# One collision plane between presheath and sheath

**Setting up.** I take a planar argon plasma with Boltzmann electrons and cold ions that share one velocity $v$ towards the wall. Ionisation is left out of the layer, so the ion flux $\Gamma$ is constant. Charge exchange on resting neutrals with constant mean free path $L$ gives the drag force $Mv^2/L$ per ion.

Conventions: $x$ increases towards the wall, $T_e$ is an energy, and $c_B=\sqrt{T_e/M}$. I set $n_s=\Gamma/c_B$, measure the potential $\varphi$ from the place where $n_e=n_s$, and write

$$\psi=-\frac{e\varphi}{T_e},\qquad w=\frac{v^2}{c_B^2},\qquad \lambda_D^2=\frac{\varepsilon_0T_e}{n_se^2}.$$

Then $n_e=n_se^{-\psi}$ and $n_i=n_sw^{-1/2}$. The ion momentum balance and Poisson's equation read

$$\tfrac12 w'=\psi'-\frac{w}{L},\qquad \lambda_D^2\psi''=w^{-1/2}-e^{-\psi}.$$

**The singularity.** Quasineutrality means $w=e^{2\psi}$. The momentum balance then integrates to

$$\frac xL=\frac{1-e^{-2\psi}}2-\psi=-\psi^2+O(\psi^3),$$

with the origin at $\psi=0$. The presheath branch therefore ends as $\psi\simeq-\sqrt{-x/L}$. Its slope diverges at the Bohm speed $w=1$, and the singularity is quadratic.

**The general layer equation.** Integrating the momentum balance without quasineutrality gives

$$w=1+2\psi-\frac2L\int_0^x w\,dx',$$

where I choose the origin so that no further constant appears. For small $\psi$ and $x/L$ of order $\psi^2$, the integral is $x$ to leading order. Expanding both densities, the linear terms in $\psi$ cancel:

$$\lambda_D^2\psi''=\psi^2+\frac xL.$$

All three terms balance if $x=\ell_0s$ and $\psi=\delta Y$ with

$$\ell_0=\lambda_D^{4/5}L^{1/5},\qquad \delta=\left(\frac{\lambda_D}{L}\right)^{2/5},\qquad Y''=Y^2+s.$$

Matching to the presheath requires $Y\to-\sqrt{-s}$ as $s\to-\infty$. With $Y=6^{3/5}u$ and $s=6^{1/5}z$ this becomes $u''=6u^2+z$, the first Painlevé equation. I now want a version that I can solve by hand and that keeps the same exponents.

## The smallest model: all drag in one plane

I replace the ramp $x/L$ by a single step. One collision plane at $x=0$ takes the energy $T_e\Delta$ from each ion, and there is no other drag:

$$\lambda_D^2\psi''=\begin{cases}\psi^2-\Delta,&x<0,\\ \psi^2,&x>0.\end{cases}$$

**Upstream.** I require $\psi$ to tend to a constant on the subsonic side, so the constant is $-k$ with $k=\sqrt\Delta$. A small deviation $\eta$ obeys $\lambda_D^2\eta''=-2k\eta$, which oscillates without decay. The requirement removes it, and $\psi=-k$ holds up to the plane.

**Downstream.** The charge density is finite, so $\psi$ and $\psi'$ are continuous at the plane. I start from $\psi=-k$, $\psi'=0$, multiply by $\psi'$ and integrate:

$$\frac{\lambda_D^2}{2}\psi'^2=\frac{\psi^3+k^3}{3}.$$

The potential runs to a pole at a finite distance

$$\ell=\lambda_D\sqrt{\frac{3}{2k}}\;J,\qquad J=\int_{-1}^{\infty}\frac{du}{\sqrt{1+u^3}}.$$

Splitting the integral at $u=0$ gives two beta functions:

$$J=\tfrac13B(\tfrac13,\tfrac12)+\tfrac13B(\tfrac13,\tfrac16)=B(\tfrac13,\tfrac12).$$

The last step uses $B(\tfrac13,\tfrac16)=2B(\tfrac13,\tfrac12)$, which follows from $\Gamma(\tfrac16)\Gamma(\tfrac56)=2\pi$. The first part is the stretch from $-k$ to $0$. Hence $\psi$ crosses zero at $x=\ell/3$.

The profile itself is a Weierstrass function:

$$\psi(x)=6\lambda_D^2\,\wp(\ell-x;\,0,\,g_3),\qquad g_3=-\frac{k^3}{54\lambda_D^6},\qquad 0\le x<\ell.$$

**Closing the model.** The step height is still free. I fix it by putting into the plane the drag that the original ramp collects over one length $\ell$:

$$\Delta=k^2=\frac{\ell}{L}.$$

This is the model's closure. With $C=\sqrt{3/2}\,B(\tfrac13,\tfrac12)$ the length condition becomes

$$\frac{\ell}{L}=C\,\frac{\lambda_D}{L}\left(\frac{\ell}{L}\right)^{-1/4},$$

and its solution is

$$\boxed{\;\ell=C^{4/5}\lambda_D^{4/5}L^{1/5},\qquad k=C^{2/5}\left(\frac{\lambda_D}{L}\right)^{2/5}\;}$$

The powers hold exactly in this model. The constants are $C=5.152$, $C^{4/5}=3.712$ and $C^{2/5}=1.927$.

## Numbers for a dense argon discharge

I assume $T_e=3$ eV, $n_s=10^{12}$ cm$^{-3}$ and $L=1$ cm. These are model parameters, and the results below are the model's.

| Quantity | Value |
|---|---:|
| Debye length $\lambda_D$ | 12.9 µm |
| ratio $\lambda_D/L$ | 0.00129 |
| layer scale $\ell_0$ | 48.7 µm |
| distance from plane to pole $\ell$ | 181 µm |
| scale $\delta$ | 0.0698 |
| upstream potential $k$ | 0.134 |
| potential difference $kT_e/e$ | 0.403 V |
| energy taken per ion, $k^2T_e$ | 0.0543 eV |

The lengths are ordered $\lambda_D<\ell<L$, so the layer fits between the two outer scales.

To see the exponents I change one length at a time by a factor of 32:

| Change | $\ell$ in µm | $k$ |
|---|---:|---:|
| none | 181 | 0.134 |
| $\lambda_D$ divided by 32 | 11.3 | 0.0336 |
| $L$ multiplied by 32 | 362 | 0.0336 |

The shorter Debye length divides $\ell$ by 16 and $k$ by 4. The longer mean free path multiplies $\ell$ by 2 and divides $k$ by 4. These are the factors that the exponents $4/5$, $1/5$ and $2/5$ demand.

## Comparison with the general statement

**Scales.** In the variables $s$ and $Y$, the Painlevé equation contains neither $\lambda_D$ nor $L$. The plane model has the same property: its step is $\ell/\ell_0=C^{4/5}$, a pure number. Both descriptions therefore give a width proportional to $\lambda_D^{4/5}L^{1/5}$ and a potential variation proportional to $T_e(\lambda_D/L)^{2/5}$. The factors $C^{4/5}$ and $C^{2/5}$ belong to the lumped drag and its closure.

**The end facing the sheath.** Let $\tau=s_*-s$ be the scaled distance from a pole at $s_*$. Inserting a Laurent series into $Y''=Y^2+s$ gives

$$Y=\frac{6}{\tau^2}-\frac{s_*}{10}\tau^2+\frac{\tau^3}{6}+h\tau^4+\dots,$$

with $h$ free in this local expansion. Downstream of the plane the equation is $Y''=Y^2$, so the terms in $\tau^2$ and $\tau^3$ drop out and $6/\tau^2$ stays. Lumping the drag leaves the leading approach to the sheath unchanged.

In physical units this leading term is $\psi\simeq6\lambda_D^2/(\ell-x)^2$. It reaches one at $\ell-x=\sqrt6\,\lambda_D=31.5 \,$µm. There the small-$\psi$ expansion has lost its premise, and the full Poisson equation on the scale $\lambda_D$ takes over. The pole marks the handover to the sheath and is no physical infinity.

The plane model's $\psi$ stays flat at $-k$ up to the collision plane at $x=0$, then rises through zero at $x=\ell/3$ and approaches the leading term $6\lambda_D^2/(\ell-x)^2$ towards the pole. Both curves are drawn against $x$ for the argon discharge above, with $T_e=3$ eV, $n_s=10^{12}$ cm$^{-3}$ and $L=1$ cm held fixed.

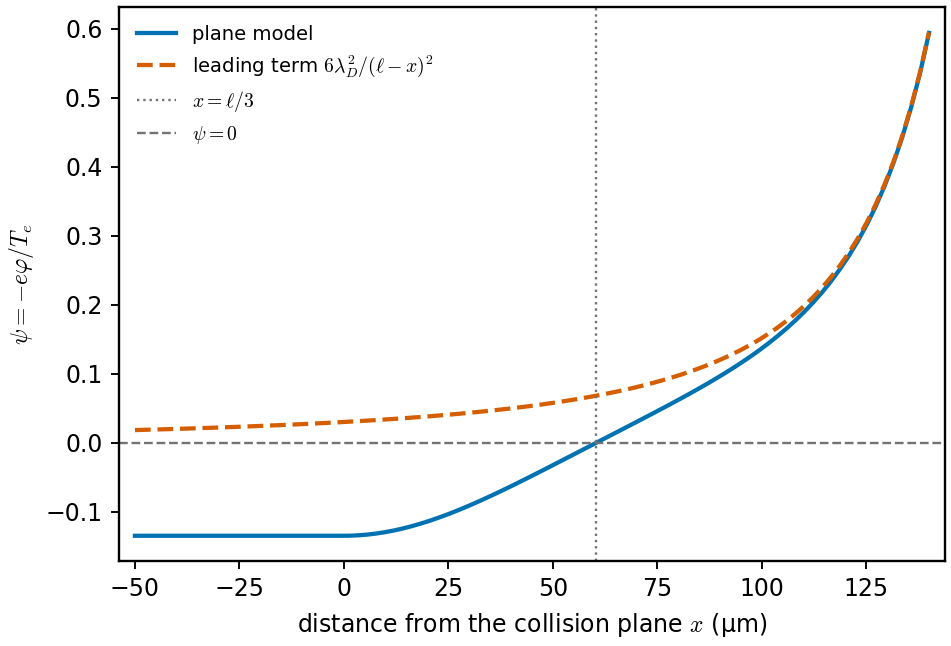

**What the result rests on.** I used $\lambda_D\ll L$, Boltzmann electrons, cold single-velocity ions and a quadratic Bohm singularity. The quadratic term sets the exponents: it balances $\psi^2$ against both $x/L$ and $\lambda_D^2\psi''$.